Heating a crystal evens out the populations of its energy levels. Many therefore expect any thermal average to slide steadily from its cold value to its equal-population value. The total magnetic neutron scattering from a single crystal need not do so. The example is a model $4f^1$ ion in a tetragonal crystal field with chosen, round parameters. Only its lowest multiplet, $J=5/2$, is kept, split into three doublets. The scattering vector $Q$ lies along the fourfold axis $c$.

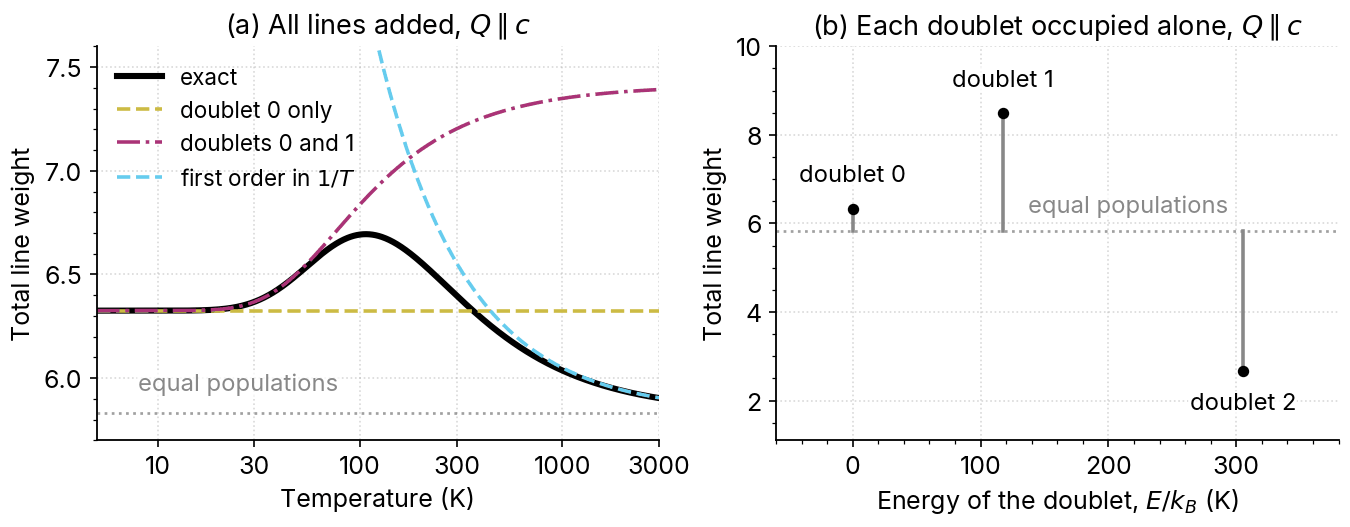

Neutrons sense only the magnetic moment perpendicular to $Q$. Add all lines (elastic, energy loss and energy gain), with form factor and kinematic factors divided out, and the final states drop out. What remains is

$$W=J(J+1)-\langle J_z^2\rangle ,$$

where $J_z$ is the angular momentum along $c$, in units of $\hbar$. Each doublet thus has its own fixed weight, drawn in (b), and temperature only mixes these three numbers.

Doublet 1 consists of $J_z=\pm\tfrac12$, nearly all of its moment being transverse, so its weight is high. Doublet 2 is mostly $\pm\tfrac52$, so its weight is low. Energy decides which is felt first. Warming from the ground doublet brings in doublet 1, and the black curve in (a) climbs *away* from the dotted line. Where it leaves the magenta curve, doublet 2 has begun to pull it down.

The stems in (b) also fix the hot end. Their signed lengths add to zero, so to first order the excess over the dotted line is minus the mean of stem length times energy, divided by $T$:

$$W-W_{\text{equal}}\approx-\frac{2.7\times118-3.2\times305}{3}\,\frac{\text{K}}{T}\approx\frac{220\ \text{K}}{T}.$$

At 1000 K that is 0.22, which you can check against the black curve. The approach is from above because the low weight sits at the highest energy.

Between climb and descent there must be a maximum. Follow the black curve beyond it to the yellow line: there the hot crystal scatters exactly as much in total as the cold one, with quite different populations.